# The curl condition and the Mead–Truhlar theorem

### 1. At "a set of electronic states": the premises

Let $R=(R_1,\dots,R_N)$ be nuclear coordinates in a connected open region $\Omega$, and write $\partial_a=\partial/\partial R_a$. The coordinates are scaled so that the nuclear kinetic energy is $-(\hbar^2/2M)\sum_a\partial_a^2$ with a single mass $M$. Three premises are used.

1. The electronic Hamiltonian $H(R)$ is a Hermitian matrix on a fixed space of finite dimension and depends smoothly on $R$. It is called real if it is real in a basis independent of $R$.
2. A group of $n$ eigenvectors spans a subspace $P(R)$. Their eigenvalues are separated from all others by a nonzero gap throughout $\Omega$. Degeneracies inside $P$ are allowed.
3. $P$ has a smooth, single-valued orthonormal basis $u_1,\dots,u_n$ on $\Omega$, called a frame. Its orthogonal complement has a frame too.

Because of the gap, the projector onto $P$ is a contour integral of the resolvent $(z-H)^{-1}$ and is as smooth as $H$. Projecting fixed vectors and orthonormalising them gives frames near any point, so premise 3 can be met by shrinking $\Omega$. A frame need not consist of eigenvectors, and $\Omega$ may therefore contain a conical intersection between two states of $P$.

The indices $i,j$ label states in $P$, the index $k$ labels states outside it, and $l,l'$ run over both sets. The derivative coupling is

$$F_{a,ll'}=\langle u_l|\partial_a u_{l'}\rangle .$$

Differentiating $\langle u_l|u_{l'}\rangle=\delta_{ll'}$ gives

$$\langle\partial_a u_l|u_{l'}\rangle=-F_{a,ll'},\qquad F_{a,l'l}^{*}=-F_{a,ll'} . \tag{1}$$

Written without state indices, $F_a$ means the $n\times n$ block inside $P$. By (1) it is anti-Hermitian.

### 2. At "transform the coupling away": what is being asked

Expand the molecular wavefunction as $\sum_j\psi_j(R)\,u_j(R)$, apply the kinetic energy and project onto $u_i$. The product rule gives

$$-\frac{\hbar^2}{2M}\sum_a\Big[\partial_a^2\psi_i+2\sum_jF_{a,ij}\,\partial_a\psi_j+\sum_j\langle u_i|\partial_a^2u_j\rangle\psi_j\Big]. \tag{2}$$

The middle term couples the electronic states through the nuclear momentum. A frame is called **strictly diabatic** if this term is absent, that is, if all the matrices $F_a$ vanish throughout $\Omega$. The definition does not require constant vectors, since their derivatives may point out of $P$.

Any other frame of $P$ has the form $v_j=\sum_iu_iA_{ij}$ with $A(R)$ unitary. Differentiating this sum and taking scalar products gives the new coupling,

$$F_a'=A^\dagger F_aA+A^\dagger\partial_aA . \tag{3}$$

The new frame is therefore strictly diabatic when

$$\partial_aA+F_aA=0,\qquad a=1,\dots,N. \tag{4}$$

These are $N$ matrix equations for one unknown matrix, so their compatibility has to be examined.

### 3. At "the mixed derivatives must agree": where the commutator comes from

Define $D_a=\partial_a+F_a$. On any smooth column or matrix $\psi$,

$$D_aD_b\psi=\partial_a\partial_b\psi+F_b\,\partial_a\psi+F_a\,\partial_b\psi+(\partial_aF_b)\psi+F_aF_b\psi .$$

The sum of the first three terms is symmetric in $a$ and $b$. It drops out when the two indices are exchanged and the results subtracted, which leaves

$$[D_a,D_b]\psi=C_{ab}\psi,\qquad C_{ab}=\partial_aF_b-\partial_bF_a+[F_a,F_b]. \tag{5}$$

Equation (4) says $D_aA=0$ for every $a$, so a solution obeys $C_{ab}A=0$. A unitary matrix is invertible, and hence

$$C_{ab}=0\quad\text{for all }a,b \tag{6}$$

is necessary. This is the **curl condition**. The commutator appears because differentiating (4) a second time brings in the two coupling matrices in an order that depends on which derivative came first.

A different starting frame cannot change the verdict. Equation (3) is the operator statement $D_a'=A^\dagger D_aA$, and inserting it in (5) gives

$$C_{ab}'=A^\dagger C_{ab}A . \tag{7}$$

The derivative of $A$, present in (3), has disappeared. With the norm $\|Y\|^2=\operatorname{tr}Y^\dagger Y$, the number $\|C_{ab}\|$ is thus the same in every frame and is a property of the subspace.

### 4. At "the condition is also sufficient": the construction

Along a path $R(t)$, $0\le t\le1$, starting at a fixed point $R_0$, equation (4) becomes the linear ordinary differential equation

$$\partial_tA=-F_tA,\qquad F_t=\sum_aF_a\,\partial_tR_a,\qquad A(0)=1 .$$

It has a unique solution whatever the value of $C_{ab}$. Its adjoint is $\partial_tA^\dagger=A^\dagger F_t$, so $\partial_t(A^\dagger A)=0$ and the solution stays unitary. What remains to be shown is that the final value does not depend on the path.

Take a smooth family of paths $R(t,s)$ with common end points, solve the equation along each, and define $F_s$ like $F_t$. Put $G=\partial_sA+F_sA$. Since $D_tA=0$, equation (5) gives

$$\partial_tG+F_tG=C_{ts}A,\qquad C_{ts}=\sum_{a,b}C_{ab}\,\partial_tR_a\,\partial_sR_b . \tag{8}$$

The second relation is the chain rule, in which the terms containing $\partial_t\partial_sR_a$ cancel. Multiplying the first by $A^\dagger$ turns it into

$$\partial_t(A^\dagger G)=A^\dagger C_{ts}A .$$

At both ends $\partial_sR=0$, so $F_s=0$ there. At $t=0$ also $\partial_sA=0$, so $G=0$. Integration over $t$ yields

$$\big(A^\dagger\partial_sA\big)_{t=1}=\int_0^1A^\dagger C_{ts}A\,dt . \tag{9}$$

If (6) holds, deforming the path leaves the final matrix unchanged. In a simply connected region any two paths with the same ends can be deformed into each other, so the construction defines a single-valued $A(R)$. The last stretch of the path may run along any coordinate direction, and therefore this $A$ satisfies all $N$ equations (4).

**On a simply connected region, a strictly diabatic frame exists if and only if the curl condition holds throughout it.** Two solutions obey $\partial_a(A_1^\dagger A_2)=0$, so the frame is unique up to a constant unitary matrix.

The premise of simple connectedness cannot be dropped. Remove the origin from a plane with polar angle $\varphi$, and take, for a real constant $\nu$,

$$F_a=\nu\,(\partial_a\varphi)\,J,\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

The curl and the commutator in (5) both vanish. Yet the solution $A=e^{-\nu\varphi J}$ fails to be single-valued unless $\nu$ is an integer.

### 5. At "insert a complete set": the part that does not cancel

So far $F_a$ could have been any anti-Hermitian field. Now use its origin as a matrix of overlaps. The terms $\langle u_i|\partial_a\partial_bu_j\rangle$ cancel in the curl, so that

$$\partial_aF_{b,ij}-\partial_bF_{a,ij}=\langle\partial_au_i|\partial_bu_j\rangle-\langle\partial_bu_i|\partial_au_j\rangle .$$

Insert $\sum_l|u_l\rangle\langle u_l|=1$ in each scalar product and apply (1), which supplies a minus sign:

$$\partial_aF_{b,ij}-\partial_bF_{a,ij}=-\sum_l\big(F_{a,il}F_{b,lj}-F_{b,il}F_{a,lj}\big).$$

This sum runs over all states. The commutator in (5) is the same sum with the opposite sign, restricted to the states of $P$. Adding the two leaves the states outside:

$$C_{ab,ij}=-\sum_{k\notin P}\big(F_{a,ik}F_{b,kj}-F_{b,ik}F_{a,kj}\big). \tag{10}$$

Collect the couplings to the outside in the rectangular matrix $X_a$ with entries $F_{a,kj}$. By (1), equation (10) then reads

$$C_{ab}=X_a^\dagger X_b-X_b^\dagger X_a . \tag{11}$$

On a simply connected region, whether the coupling inside $P$ can be removed is thus decided by the coupling between $P$ and its complement.

### 6. At "of order force over gap, squared": which gap

Define the force matrix elements $V_{a,ll'}=\langle u_l|\partial_aH|u_{l'}\rangle$; the force itself is $-\partial_aH$. Choose a point $R_0$. Constant unitary transformations inside $P$ and inside its complement make the frame vectors eigenvectors at that point, with eigenvalues $E_l$.

Since $H$ maps $P$ into itself, $\langle u_k|H|u_j\rangle=0$ at every $R$. Differentiate this identity and evaluate it at $R_0$ with the help of (1):

$$-E_jF_{a,kj}+V_{a,kj}+E_kF_{a,kj}=0 .$$

This relation and its complex conjugate give

$$F_{a,kj}=\frac{V_{a,kj}}{E_j-E_k},\qquad F_{a,ik}=\frac{V_{a,ik}}{E_k-E_i}.$$

The two denominators have opposite order, which removes the minus sign in front of (10):

$$C_{ab,ij}=\sum_{k\notin P}\frac{V_{a,ik}V_{b,kj}-V_{b,ik}V_{a,kj}}{(E_k-E_i)(E_k-E_j)} . \tag{12}$$

No difference $E_i-E_j$ between two states of $P$ occurs. The matrix $C_{ab}$ therefore stays finite at an intersection inside $P$.

Let $\delta$ be the smallest of the gaps $|E_k-E_j|$, and let $w_a^2=\sum_{k,j}|V_{a,kj}|^2$. Then $\|X_a\|\le w_a/\delta$. The triangle inequality and $\|YZ\|\le\|Y\|\,\|Z\|$, applied to (11), give

$$\|C_{ab}\|\le\frac{2\,w_aw_b}{\delta^2}. \tag{13}$$

The order of magnitude in the heading is thus an upper bound. At fixed force matrix elements, multiplying all gaps by a common factor divides $C_{ab}$ by the square of that factor, and no finite factor turns a nonzero $C_{ab}$ into zero.

### 7. At "generically nonzero": the theorem and its exceptions

**Mead–Truhlar theorem.** Let $N\ge2$ and let at least one state lie outside $P$. Let $n\ge2$ if $H$ is restricted to real matrices, and $n\ge1$ otherwise. Fix $H(R_0)$. Then for all force matrices at $R_0$, apart from a set of measure zero, no strictly diabatic frame of $P$ exists in any neighbourhood of $R_0$.

For the proof, note first that the force matrices are free parameters. Adding $\sum_a(R_a-R_{0,a})K_a$ to $H$, with constant Hermitian matrices $K_a$, leaves $H(R_0)$ unchanged and shifts each $\partial_aH$ by $K_a$. In the real case the $K_a$ are taken real.

By (12), each entry of $C_{ab}(R_0)$ is a polynomial in the real and imaginary parts of the force matrix elements. A polynomial that is not identically zero vanishes on a set of measure zero, so one nonzero example suffices. Take two directions $a\ne b$, one outside state $k$ and a real $w\ne0$. For $n\ge2$ put $V_{a,1k}=V_{b,k2}=w$, fix the transposed elements by Hermiticity, and set the rest to zero. Then

$$C_{ab,12}=\frac{w^2}{(E_k-E_1)(E_k-E_2)}\ne0 .$$

For $n=1$ and complex $H$, the choice $V_{a,1k}=w$, $V_{b,k1}=\mathrm{i}w$ gives $C_{ab,11}=2\mathrm{i}w^2/(E_k-E_1)^2\ne0$. In both cases the necessary condition (6) fails at $R_0$, which completes the proof.

The same formulas show that the curl condition does hold in the following cases.

- **One coordinate.** For $N=1$ there is no pair $a\ne b$, and $C_{aa}=0$ by antisymmetry.
- **A complete basis.** The sum in (10) is empty.
- **One real state.** For $n=1$ and a real frame, $F_a$ is a real antisymmetric $1\times1$ matrix and hence zero.
- **A subspace that varies through a single function $q(R)$, or not at all.** The frames can be chosen as functions of $q$. Then $X_a=(\partial_aq)X_q$, and the two terms of (11) cancel.

The first three cases lie outside the hypotheses of the theorem. The fourth, where those hypotheses hold, belongs to the set of measure zero. If a symmetry constrains the force matrices, (12) has to be evaluated for the constrained values.

### 8. At "the non-removable part": a lower bound for two real states

Take $n=2$, a real frame and two coordinates $x,y$. Then $F_a=f_aJ$ with $f_a=\langle u_1|\partial_au_2\rangle$. The commutator vanishes, and

$$C_{xy}=cJ,\qquad c=\partial_xf_y-\partial_yf_x .$$

For a rotation $A=e^{\gamma J}=\cos\gamma+J\sin\gamma$, equation (3) gives $f_a'=f_a+\partial_a\gamma$. A rotation of the frame can add a gradient to the vector $\mathbf f$ but cannot alter its curl. A constant reflection of the frame reverses the signs of both $\mathbf f$ and $c$.

Let a closed curve of length $L$, traversed anticlockwise, bound a disc on which the frame is smooth. Stokes' theorem gives

$$\oint\mathbf f'\cdot d\mathbf R=\iint c\,dx\,dy\equiv\Phi . \tag{14}$$

Two consequences follow. Integrating (4) once round the curve gives $\gamma=-\Phi$, so the transported frame returns multiplied by $e^{-\Phi J}$. Also, the line integral cannot exceed $L$ times the largest magnitude of its integrand. Every real frame that is smooth on the disc therefore obeys

$$\max_{\text{curve}}|\mathbf f'|\ge\frac{|\Phi|}{L}. \tag{15}$$

### 9. At "for example": a model of the Na₃ B-state manifold

Represent the manifold by three geometry-independent electronic vectors of an equilateral triangle: a degenerate pair $e_x,e_y$ and a totally symmetric state $e_0$ lying $\Delta>0$ above it. Let $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$ be the components of the degenerate vibration, normalised so that $M$ is the mass of one atom. Assume a common force constant $\kappa$ and a linear pseudo-Jahn–Teller coupling $\lambda>0$. In the order $e_x,e_y,e_0$,

$$H=\tfrac12\kappa\rho^2\,\mathbb 1+\begin{pmatrix}0&0&\lambda x\\0&0&\lambda y\\\lambda x&\lambda y&\Delta\end{pmatrix}.$$

The level order and the form of the coupling are assumptions, and the results below belong to this model.

**Eigenvectors.** Introduce $e_\rho=\cos\varphi\,e_x+\sin\varphi\,e_y$ and $e_\varphi=-\sin\varphi\,e_x+\cos\varphi\,e_y$. The vector $e_\varphi$ decouples, while $e_\rho$ mixes with $e_0$ through the element $\lambda\rho$. Define

$$W=\sqrt{\Delta^2+4\lambda^2\rho^2},\qquad\tan2\theta=\frac{2\lambda\rho}{\Delta},\qquad0\le\theta<\frac\pi4 ,$$

so that $d\theta/d\rho=\lambda\Delta/W^2$. The eigenvectors are

$$u_1=\cos\theta\,e_\rho-\sin\theta\,e_0,\qquad u_2=e_\varphi,\qquad u_3=\sin\theta\,e_\rho+\cos\theta\,e_0 ,$$

with $E_{1,3}=\tfrac12\kappa\rho^2+\tfrac12(\Delta\mp W)$ and $E_2=\tfrac12\kappa\rho^2$. For all three states together, $e_x,e_y,e_0$ is a strictly diabatic frame. Now let $P$ be spanned by $u_1$ and $u_2$. Its gap is $E_3-E_2=(\Delta+W)/2\ge\Delta$, so premise 2 holds.

**The curl, by two routes.** From $\partial_\varphi e_\rho=e_\varphi$ and $\partial_\varphi e_\varphi=-e_\rho$, the nonzero couplings for $\rho>0$ are

$$F_{\varphi,12}=-\cos\theta,\qquad F_{\varphi,32}=-\sin\theta,\qquad F_{\rho,13}=\frac{d\theta}{d\rho},$$

together with their antisymmetric partners. The definition (5) gives $C_{\rho\varphi,12}=\partial_\rho(-\cos\theta)=\sin\theta\,d\theta/d\rho$. The sum (10) gives $-F_{\rho,13}F_{\varphi,32}$, which is the same. By the chain rule in (8), $C_{\rho\varphi}=\rho\,C_{xy}$, and so

$$c(\rho)=\frac{\lambda\Delta\sin\theta}{\rho\,W^2},\qquad c(0)=\frac{\lambda^2}{\Delta^2}. \tag{16}$$

This is positive at every geometry. The pair has no strictly diabatic frame in any open region of the plane.

The value at the origin also follows from (12), with $e_x,e_y$ as the frame there. A linear Jahn–Teller term $g(x\sigma_z-y\sigma_x)$, with Pauli matrices acting on the pair, would make the origin a conical intersection. It changes neither $H(0)$ nor the force matrix elements between the pair and $e_0$, so it leaves $c(0)$ unchanged. The rest of the calculation keeps $g=0$.

**The smallest residual coupling.** At the origin $u_1$ and $u_2$ depend on the direction of approach. The rotation $A=e^{\varphi J}$ turns them into

$$v_1=e_x+x\,\xi,\qquad v_2=e_y+y\,\xi,\qquad\xi=\frac{\cos\theta-1}{\rho^2}\,(x\,e_x+y\,e_y)-\frac{\sin\theta}{\rho}\,e_0 .$$

Since $\theta$ is an odd analytic function of $\rho$, both coefficients in $\xi$ are smooth functions of $\rho^2$, and this frame is smooth in the whole plane. Its coupling is $f_\rho'=0$, $f_\varphi'=1-\cos\theta$. For a circle of radius $\rho$, integrating (16) over the disc gives

$$\Phi=2\pi(1-\cos\theta),\qquad|\mathbf f'|=\frac{1-\cos\theta}{\rho}=\frac{\Phi}{2\pi\rho}. \tag{17}$$

The frame $v_1,v_2$ thus attains the bound (15) on every circle about the origin. Because $0<\theta<\pi/4$ on such a circle, $0<\Phi<\pi$, and the mismatch $e^{-\Phi J}$ is neither the identity nor a change of sign.

**Numbers.** The lowest surface has slope $dE_1/d\rho=\rho\,(\kappa-2\lambda^2/W)$. If $2\lambda^2/\kappa>\Delta$, it has a ring of minima at

$$W_0=\frac{2\lambda^2}{\kappa},\qquad\rho_0=\frac{\sqrt{W_0^2-\Delta^2}}{2\lambda}.$$

Take the assumed values $\Delta$ = 0.1 eV, $\lambda$ = 0.4 eV/Å and $\kappa$ = 1 eV/Å², which satisfy this inequality, and the sodium mass $M$ = 22.99 amu.

| Quantity | Value in the model |
|---|---|
| Radius $\rho_0$ of the ring | 0.380 Å |
| Gap $E_3-E_2$ on the ring | 0.210 eV |
| Mixing angle $\theta$ on the ring | 0.626 rad |
| Curl $c(0)$ at the origin | 16 Å⁻² |
| Curl $c(\rho_0)$ on the ring | 0.603 Å⁻² |
| Flux $\Phi$ through the ring | 1.19 rad |
| Coupling $\cos\theta/\rho_0$ of the eigenvectors | 2.13 Å⁻¹ |
| Residual coupling $\Phi/(2\pi\rho_0)$ | 0.500 Å⁻¹ |

A frame carried once round the ring according to (4) returns rotated by 68.4°. No real frame that is smooth on the disc can keep the coupling everywhere on the ring below 23.4 % of its value for the eigenvectors.

The coupling $\cos\theta/\rho$ of the eigenvectors is compared in the figure with the residual coupling $\Phi/(2\pi\rho)$ of the frame $v_1,v_2$, on circles of radius $\rho$ with $\Delta$ = 0.1 eV and $\lambda$ = 0.4 eV/Å held fixed. The first diverges as $1/\rho$ at the origin, whereas the second starts as $c(0)\rho/2$, passes through a maximum inside the ring of minima and then falls slowly. By (15), no real frame that is smooth on the disc can keep its coupling below the lower curve all the way round a circle.

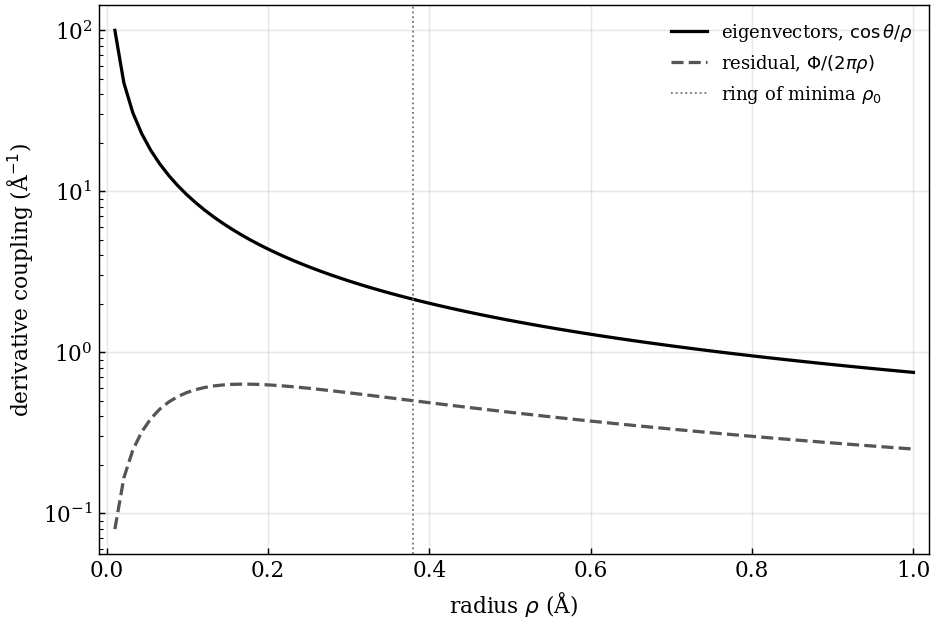

In the frame $v_1,v_2$, the middle term of (2) on the ring is $-(\hbar^2/M\rho_0^2)(1-\cos\theta)\,J\,\partial_\varphi$. For nuclear functions proportional to $e^{\mathrm{i}m\varphi}$ with integer $m$, its off-diagonal entries have modulus $|m|\epsilon$, while the angular part of the first term of (2) is $m^2B$. Here

$$\epsilon=\frac{\hbar^2(1-\cos\theta)}{M\rho_0^2},\qquad B=\frac{\hbar^2}{2M\rho_0^2}.$$

The model gives $\epsilon$ = 0.239 meV and $B$ = 0.630 meV. Their ratio, $\epsilon/B=\Phi/\pi$ = 0.380, is independent of the nuclear mass and is fixed by the flux of the curl through the ring.